Lucky-drift probability of reaching the ionisation threshold

Statement

An electron starts with zero kinetic energy in a uniform field of magnitude E. Let q be the elementary charge, E_i the threshold energy for impact ionisation, λ the momentum relaxation length and λ_E the energy relaxation length, and put

r = λ/λ_E,  u = E_i/(qEλ).

Under the premises below, with both lengths independent of the electron's energy, the probability of reaching threshold before energy relaxation is

P = [exp(−ru) − r exp(−u)]/(1 − r).  (1)

At r = 1 it takes the limiting value (1 + u) exp(−u). The smallest model with constant rates that gives (1) has two states, ballistic and drifting.

Premises

(a) The coordinate z is the advance along the electric force and increases throughout an attempt. Both lengths are measured along z. Until its energy relaxes the electron has energy qEz, so threshold lies at L = E_i/(qE) = uλ.

(b) The electron starts in the ballistic state, in which it undergoes no energy relaxation. In each interval dz it has probability dz/λ of a momentum-relaxing collision, which takes no energy and puts it in the drifting state.

(c) A drifting electron stays in that state through further momentum-relaxing collisions. In each interval dz it has probability dz/λ_E of energy relaxation, which ends the attempt.

(d) These probabilities are independent of the electron's earlier history.

General form

Let the lengths depend on energy, and hence on z, and define

A(z) = ∫₀^z dz′/λ(z′),  B(z) = ∫₀^z dz′/λ_E(z′).

The electron is still ballistic at z with probability exp[−A(z)]. It can reach threshold in two mutually exclusive ways. Either it stays ballistic up to L, or it first collides at some z < L and then drifts to L without energy relaxation, which it does with probability exp[B(z) − B(L)]. Adding the two gives

P = exp[−A(L)] + ∫₀^L exp[−A(z) + B(z) − B(L)] dz/λ(z).  (2)

The two-state model

Take constant lengths and put s = z/λ. Let p₁(s) and p₂(s) be the probabilities that the attempt is still running with the electron ballistic or drifting, respectively. Premises (b) to (d) give

dp₁/ds = −p₁,  dp₂/ds = p₁ − r p₂,  (3)

with p₁(0) = 1 and p₂(0) = 0. The rate matrix M of this system has rows (−1, 0) and (1, −r). Its eigenvalues are −1 and −r, with eigenvectors (1 − r, −1) and (0, 1). For r ≠ 1 the initial vector (1, 0) is the sum of these eigenvectors divided by 1 − r. Each part decays with its own eigenvalue, so

p₁ = exp(−s),  p₂ = [exp(−rs) − exp(−s)]/(1 − r).  (4)

The sum p₁ + p₂ at s = u is (1).

The general form agrees term by term. With A = s and B = rs, the first term of (2) is p₁(u), and the second is

∫₀^u exp(−s) exp[−r(u − s)] ds = [exp(−ru) − exp(−u)]/(1 − r) = p₂(u).

At r = 1 this integral equals u exp(−u), which gives the stated limiting value.

Adding the equations (3) gives dP/du = −r p₂(u). This vanishes at u = 0, and P = 1 − ru²/2 + … for small u. A single state with a constant loss rate k > 0 gives exp(−ku), whose initial slope is not zero. One state therefore cannot reproduce (1), and two is the minimum.

Consequences for r < 1

By (4), the ratio of drifting to ballistic arrivals is

p₂/p₁ = {exp[(1 − r)u] − 1}/(1 − r).

It rises with u and exceeds 1 beyond u_c = ln(2 − r)/(1 − r). Equation (1) can also be written

P = (1 − δ) exp(−ru)/(1 − r),  δ = r exp[−(1 − r)u].

For (1 − r)u ≫ 1 the decay of P is thus governed by ru = E_i/(qEλ_E), which contains the energy relaxation length alone.

The plot below shows P and its ballistic and drifting parts against u on a logarithmic probability scale, for r = 0.333, the value assumed in the GaN model that follows. The two parts cross at u_c = 0.766. Beyond this point p₁ falls much faster than p₂, so drifting arrivals make up nearly all of P at large u, where P approaches the straight line given by exp(−ru)/(1 − r).

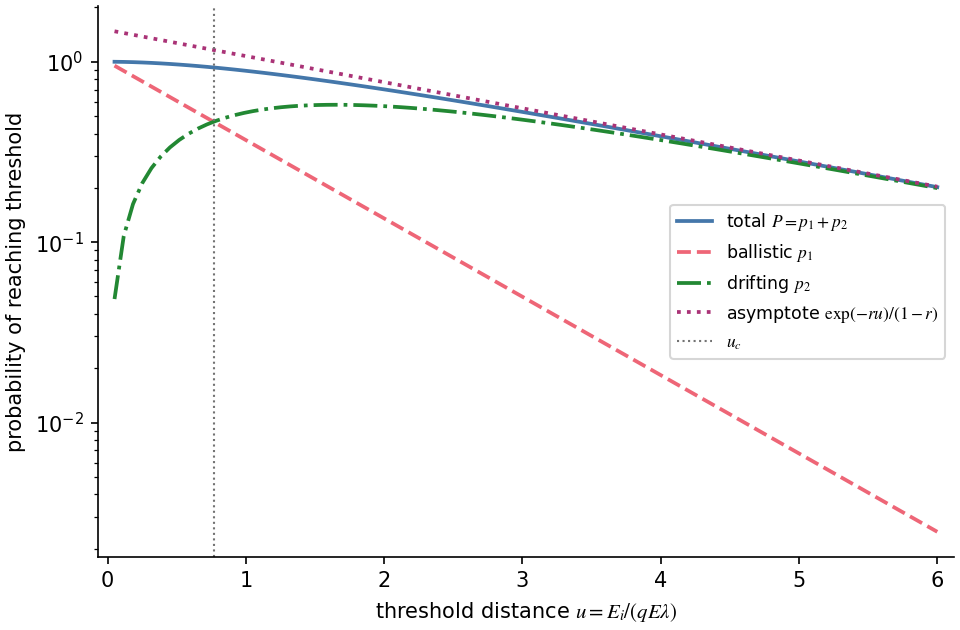

Numbers for a model of GaN electrons

The field is 3 MV/cm. The compiled band gap of wurtzite GaN is 3.44 eV (Wing 2021). Assume a threshold of 1.5 times the gap, E_i = 5.16 eV, and assume λ = 1 nm and λ_E = 3 nm. The results belong to this model. They are L = 17.2 nm, u = 17.2 and r = 0.333, and (4) gives:

Position | Energy (eV) | p₁ | p₂ | p₁ + p₂
z = λ | 0.300 | 0.368 | 0.523 | 0.891
z = L/4 | 1.29 | 0.0136 | 0.337 | 0.351
z = L/2 | 2.58 | 1.84 × 10⁻⁴ | 0.0851 | 0.0852
z = L | 5.16 | 3.39 × 10⁻⁸ | 0.00485 | 0.00485

The threshold lies beyond u_c = 0.766, and drifting arrivals outnumber ballistic ones by a factor of 1.43 × 10⁵. The correction δ is 3.5 × 10⁻⁶.

The closed form (1) gives P = 0.0048544. The matrix exponential exp(Mu) applied to (1, 0) gives 0.0048544 for the sum of the components, and numerical integration of (2) gives 0.0048544.

Equation (2) also shows the effect of dropping the constant length. Replace the rate 1/λ_E by 2z/(Lλ_E), keeping the assumed values of λ and λ_E. Then B(z) = z²/(Lλ_E) has the same value at L as before but is smaller for 0 < z < L. The integrand of (2) is therefore smaller, and the probability falls to 0.00338, which is 0.696 times the value from (1).